\section*{Oblique polar modes of tetragonal PbTiO$_3$: dropping the dominance of the electric field}

\noindent\textbf{Lecturer.} Take a uniaxial polar crystal of class $C_{4v}$, and let the wavevector $\mathbf q=q\,\mathbf n$ make an angle $\theta$ with the $c$ axis. One polar mode vibrates along the axis, with symmetry $A_1$, and one twofold mode vibrates normal to it, with symmetry $E$. Subscripts $T$ and $L$ mark their transverse and longitudinal frequencies. Damping is left out. The wavevector satisfies $q\gg\omega/c_0$, with $c_0$ the speed of light, so retardation drops out, yet $q$ is small enough for the force constants to keep their $q\to0$ values. Loudon's rule for the two extraordinary branches is then
\begin{equation}
\begin{aligned}
\omega_{QL}^2&=\omega_{A_1L}^2\cos^2\theta+\omega_{EL}^2\sin^2\theta,\\
\omega_{QT}^2&=\omega_{ET}^2\cos^2\theta+\omega_{A_1T}^2\sin^2\theta .
\end{aligned}
\label{loudon}
\end{equation}
A third, ordinary branch stays at $\omega_{ET}$.

\medskip\noindent\textbf{Student.} That looks like interpolation between two axis values. Why should a crystal interpolate squares of frequencies?

\medskip\noindent\textbf{Lecturer.} Start from the field. Without retardation $\nabla\times\mathbf E=0$, so $\mathbf E$ is parallel to $\mathbf n$. With no free charge $\mathbf n\cdot\mathbf D=0$. Together, for a nonzero field, these give
\begin{equation}
\varepsilon_\perp(\omega)\sin^2\theta+\varepsilon_\parallel(\omega)\cos^2\theta=0 .
\label{field}
\end{equation}
Here $\varepsilon_\parallel$ is the relative permittivity along the $c$ axis and $\varepsilon_\perp$ the one normal to it.

\medskip\noindent\textbf{Student.} And the ordinary branch? It isn't in that equation.

\medskip\noindent\textbf{Lecturer.} It has no field. A displacement normal to both $\mathbf n$ and the $c$ axis has a polarization with $\mathbf n\cdot\mathbf P=0$. So $\mathbf E=0$ satisfies both field equations, and the restoring force is the transverse one of the $E$ mode. The frequency is $\omega_{ET}$ at every angle.

For the other two branches we need the permittivities. Let a mode have displacement $u$, reduced mass $\mu$, effective charge $Ze$ and one oscillator per cell of volume $V$. In SI units, with $\mathbf E$ the macroscopic field and $\varepsilon_\infty$ the high-frequency permittivity,
\begin{equation}
\begin{aligned}
\mu(\omega_T^2-\omega^2)u&=ZeE,\\
P&=\frac{Ze\,u}{V}+\varepsilon_0(\varepsilon_\infty-1)E .
\end{aligned}
\label{osc}
\end{equation}
Eliminating $u$ gives
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty\,\frac{\omega_L^2-\omega^2}{\omega_T^2-\omega^2},
\qquad
\omega_L^2-\omega_T^2=\Lambda\equiv\frac{Z^2e^2}{\varepsilon_0\varepsilon_\infty\mu V}.
\label{eps}
\end{equation}
I use one $\varepsilon_\infty$ for both directions. That is a premise of everything below.

\medskip\noindent\textbf{Student.} Then which assumption are we putting on trial? You have already made several.

\medskip\noindent\textbf{Lecturer.} The one that says electrostatics dominates anisotropy: the splittings $\omega_L^2-\omega_T^2$ are large compared with the differences between $A_1$ and $E$. The other premises stay. To find where it enters, write the squares as
\begin{equation}
\alpha_{T,L}=\omega_{A_1T,L}^2,\qquad \eta_{T,L}=\omega_{ET,L}^2,\qquad x=\omega^2,
\end{equation}
and put $C=\cos^2\theta$, $S=\sin^2\theta$. Inserting \eqref{eps} in \eqref{field} and multiplying out the denominators gives
\begin{equation}
S(\eta_L-x)(\alpha_T-x)+C(\alpha_L-x)(\eta_T-x)=0 .
\label{quad}
\end{equation}

\medskip\noindent\textbf{Student.} A quadratic. Solve it, and no assumption is needed.

\medskip\noindent\textbf{Lecturer.} Yes, but first compare it with the rule. Call the right-hand sides of \eqref{loudon}
\begin{equation}
X_L=C\alpha_L+S\eta_L,\qquad X_T=C\eta_T+S\alpha_T .
\end{equation}
The coefficient of $-x$ in \eqref{quad} is $S(\eta_L+\alpha_T)+C(\alpha_L+\eta_T)$, which equals $X_L+X_T$. The constant term is $S\eta_L\alpha_T+C\alpha_L\eta_T$. Now expand the product of the two rule values, and use $S=S^2+SC$ and $C=C^2+SC$ in the constant term. The terms in $S^2$ and $C^2$ cancel in the difference:
\begin{equation}
X_LX_T-(S\eta_L\alpha_T+C\alpha_L\eta_T)
=SC(\alpha_L-\eta_L)(\alpha_T-\eta_T)\equiv K .
\label{K}
\end{equation}
So the quadratic reads
\begin{equation}
(x-X_L)(x-X_T)=K .
\label{key}
\end{equation}
Loudon's rule is this equation with $K$ set to zero. That is the place where the assumption enters.

\medskip\noindent\textbf{Student.} At $\theta=0$ and $\theta=\pi/2$ your $K$ vanishes anyway. If I check the rule along both axes and it works, haven't I confirmed it?

\medskip\noindent\textbf{Lecturer.} You have confirmed the endpoints, where $SC=0$ whatever the anisotropy. The assumption is tested at oblique angles.

\medskip\noindent\textbf{Student.} Then I add the two squared frequencies at an oblique angle and compare with the rule.

\medskip\noindent\textbf{Lecturer.} That test is blind too. By \eqref{key} the sum of the roots is $X_L+X_T$ for any $K$. Their product is $X_LX_T-K$, so the product carries the information.

\subsection*{The first correction}

\noindent\textbf{Student.} Fine, but I would expect the first correction to be linear in the anisotropy. Your $K$ contains two differences multiplied together.

\medskip\noindent\textbf{Lecturer.} The linear part is already in the rule: $X_T$ moves from $\eta_T$ to $\alpha_T$ as $\theta$ grows. What was dropped is of second order. Let $G=X_L-X_T>0$ and set $x=X_L+\delta$ for the upper root. Since the sum is fixed, the lower root is $X_T-\delta$. Equation \eqref{key} becomes
\begin{equation}
\delta(G+\delta)=K,\qquad
\delta=\frac{G}{2}\left(\sqrt{1+\frac{4K}{G^2}}-1\right).
\label{delta}
\end{equation}
For $|K|\ll G^2$ the square root expands to first order in $K$, and
\begin{equation}
\begin{aligned}
\omega_{QL}^2&\simeq X_L+\frac{K}{G},\qquad
\omega_{QT}^2\simeq X_T-\frac{K}{G},\\
\frac{K}{G}&=\frac{\sin^2\theta\cos^2\theta\,(\omega_{A_1L}^2-\omega_{EL}^2)(\omega_{A_1T}^2-\omega_{ET}^2)}{X_L-X_T}.
\end{aligned}
\label{first}
\end{equation}

\medskip\noindent\textbf{Student.} I can follow the algebra without seeing what moves. What did the rule get wrong about the vibration itself?

\medskip\noindent\textbf{Lecturer.} Its direction. Let both modes have the same $Z$ and $\mu$, hence the same $\Lambda$. From $\mathbf n\cdot\mathbf D=0$ the field is $\mathbf E=-Ze(\mathbf n\cdot\mathbf u)\,\mathbf n/(\varepsilon_0\varepsilon_\infty V)$. In the plane of $\mathbf n$ and the $c$ axis, with the component normal to $c$ written first, the equation of motion is $M\mathbf u=\omega^2\mathbf u$ with
\begin{equation}
M=\begin{pmatrix}\eta_T&0\\0&\alpha_T\end{pmatrix}+\Lambda\,\mathbf n\mathbf n^{\mathsf T},
\qquad \mathbf n=\begin{pmatrix}\sin\theta\\ \cos\theta\end{pmatrix}.
\label{M}
\end{equation}
The second term favours displacements exactly along or across $\mathbf n$. The first favours the crystal axes. Use $\mathbf n$ and $\mathbf t=(\cos\theta,-\sin\theta)^{\mathsf T}$ as a basis:
\begin{equation}
M\to\begin{pmatrix}X_L&W\\W&X_T\end{pmatrix},\qquad
W=\sin\theta\cos\theta\,(\eta_T-\alpha_T).
\label{rot}
\end{equation}
Loudon's rule keeps the diagonal, which means purely longitudinal and purely transverse displacements. The correction $W^2/G$ is ordinary second-order perturbation theory, and $W^2=K$ here because $\alpha_L-\eta_L=\alpha_T-\eta_T$.

\medskip\noindent\textbf{Student.} So the displacement tilts?

\medskip\noindent\textbf{Lecturer.} By $|W|/G$ radians, to first order. For $\alpha_T>\eta_T$ the upper mode leans from $\mathbf n$ towards the $c$ axis, the stiffer direction, and the lower mode leans towards the basal plane. The tilt is linear in the anisotropy, while the shift of the squared frequency is quadratic.

\subsection*{Its size in a PbTiO$_3$ model}

\noindent\textbf{Student.} Small compared with what? I want wavenumbers.

\medskip\noindent\textbf{Lecturer.} For tetragonal PbTiO$_3$ I take compiled lattice constants of 3.904 and 4.152 \AA{} at 300 K (listed by Wikipedia) and a mean high-frequency permittivity of 6.25 (listed by Jiangang He 2017, temperature not stated). The rest is a model with one polar mode of each symmetry. Its assumed parameters are an effective charge number $Z=$ 5 and a reduced mass $\mu=$ 20 amu for both modes, and transverse wavenumbers of 100 cm$^{-1}$ for $E$ and 200 cm$^{-1}$ for $A_1$. Wavenumbers are $\omega/(2\pi c_0)$. The equations for squared frequencies are homogeneous, so they hold for squared wavenumbers as well.

The cell volume is 63.3 \AA$^3$, and \eqref{eps} gives $\sqrt\Lambda/(2\pi c_0)=$ 394 cm$^{-1}$. The longitudinal wavenumbers follow as 407 cm$^{-1}$ for $E$ and 442 cm$^{-1}$ for $A_1$. With
\begin{equation}
\Delta=\alpha_T-\eta_T=\alpha_L-\eta_L
\end{equation}
the ratio of anisotropy to electrostatic splitting is $\Delta/\Lambda=$ 0.193.

\medskip\noindent\textbf{Student.} That ratio isn't tiny. I would have thrown the rule out.

\medskip\noindent\textbf{Lecturer.} Compute before you throw. For equal charges and equal reduced masses $G=\Lambda+\Delta\cos2\theta$, so
\begin{equation}
\frac KG=\frac{\Delta^2\sin^22\theta}{4(\Lambda+\Delta\cos2\theta)} .
\label{equal}
\end{equation}
At $\theta=\pi/4$ this is $\Delta^2/(4\Lambda)$. The table gives wavenumbers in cm$^{-1}$, first from the rule \eqref{loudon} and then with the correction \eqref{first}.

\begin{center}
\begin{tabular}{ccccc}
$\theta$ & $QT$, rule & $QT$, corrected & $QL$, rule & $QL$, corrected\\
\hline
$\pi/6$ & 132.3 & 128.5 & 433.6 & 434.7\\
$\pi/4$ & 158.1 & 153.5 & 424.9 & 426.6\\
$\pi/3$ & 180.3 & 176.9 & 416.0 & 417.4
\end{tabular}
\end{center}

At $\pi/4$ the lower branch drops by 4.64 cm$^{-1}$, or 2.9 percent of its wavenumber. The upper one rises by 1.70 cm$^{-1}$. The displacements tilt by 5.5 degrees.

\medskip\noindent\textbf{Student.} You said both squares move by the same amount. Why does the lower branch move more?

\medskip\noindent\textbf{Lecturer.} Because a small change $\delta$ in $\omega^2$ changes $\omega$ by about $\delta/(2\omega)$, and the lower branch has the smaller $\omega$.

\medskip\noindent\textbf{Student.} And how do I know the next correction won't undo this one?

\medskip\noindent\textbf{Lecturer.} Use \eqref{delta}. It gives
\begin{equation}
\frac KG-\delta=\frac{\delta^2}{G}.
\end{equation}
For $K>0$ the first correction therefore overshoots, by the fraction $\delta/G$ of the full shift. At $\pi/4$ in this model that fraction is 0.92 percent. The full root of \eqref{quad} puts the lower branch at 153.5 cm$^{-1}$.

\medskip\noindent\textbf{Student.} Is $\pi/4$ the worst angle? The factor $\sin^22\theta$ peaks there.

\medskip\noindent\textbf{Lecturer.} The denominator shifts the peak. Put $v=\cos2\theta$ and differentiate $(1-v^2)/(\Lambda+\Delta v)$. The stationary condition is $\Delta v^2+2\Lambda v+\Delta=0$. For $0<\Delta<\Lambda$ the root with $|v|<1$ gives
\begin{equation}
\cos2\theta_*=\frac{\sqrt{\Lambda^2-\Delta^2}-\Lambda}{\Delta},\qquad
\left(\frac KG\right)_{\max}=\frac{\Lambda-\sqrt{\Lambda^2-\Delta^2}}{2}.
\label{worst}
\end{equation}
In the model $\theta_*$ is 47.8 degrees. This is the largest first correction to the squared frequency.

\subsection*{Can the correction change sign?}

\noindent\textbf{Student.} Both branches moved apart. Level repulsion, so the sign is settled for every crystal.

\medskip\noindent\textbf{Lecturer.} It is settled for equal charges and equal reduced masses. Look at $K$ in \eqref{K}: if $\alpha_T>\eta_T$ but $\alpha_L<\eta_L$, it is negative. Keep the model, but lower the charge number of the $A_1$ mode to an assumed 4. Its longitudinal wavenumber falls to 374 cm$^{-1}$, below that of the $E$ mode. At $\pi/4$ the correction now raises the lower branch by 4.76 cm$^{-1}$.

Equal and unequal charges are compared in the plot by how far the lower branch, from the full root of \eqref{quad}, departs from Loudon's rule at each angle. The $A_1$ charge number is 5 or 4, that of the $E$ mode stays at 5, and the reduced mass and transverse wavenumbers are those of the model. Both departures vanish along the axes, but in between the rule lies too high for equal charges and too low for the reduced $A_1$ charge.

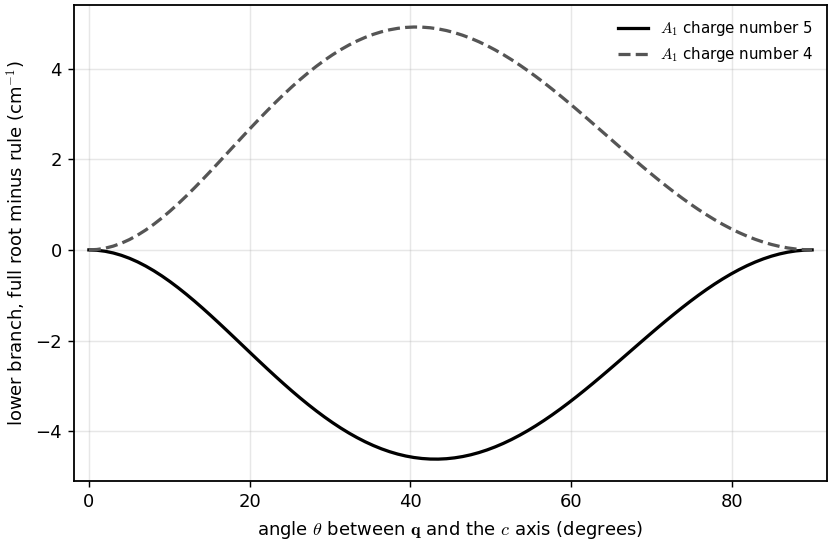

\medskip\noindent\textbf{Student.} A symmetric matrix whose levels attract? That contradicts your own perturbation theory.

\medskip\noindent\textbf{Lecturer.} It would if $X_L$ and $X_T$ were still the diagonal elements. With splittings $\Lambda_E$ and $\Lambda_A$ and charges of the same sign, replace $\Lambda\mathbf n\mathbf n^{\mathsf T}$ in \eqref{M} by $\mathbf p\mathbf p^{\mathsf T}$, where $\mathbf p=(\sqrt{\Lambda_E}\sin\theta,\sqrt{\Lambda_A}\cos\theta)^{\mathsf T}$. In the basis $\mathbf n,\mathbf t$ the diagonal becomes
\begin{equation}
X_L-\gamma,\quad X_T+\gamma,\qquad
\gamma=\sin^2\theta\cos^2\theta\left(\sqrt{\Lambda_E}-\sqrt{\Lambda_A}\right)^2 .
\label{gamma}
\end{equation}
Unequal splittings bring the diagonal elements together by $\gamma$ each. The off-diagonal element then pushes the levels apart from these new values. The sign of $K$ tells which effect wins relative to Loudon's rule.

\medskip\noindent\textbf{Student.} So before trusting the rule at an oblique angle, I compare $|K|$ with $G^2$, and the sign of $K$ tells me which way it errs.

\medskip\noindent\textbf{Lecturer.} Yes, within the premises we kept: one mode of each symmetry, a common $\varepsilon_\infty$, no damping and no retardation. All four frequencies in $K$ can be read on the axes, so the oblique correction needs no further parameter.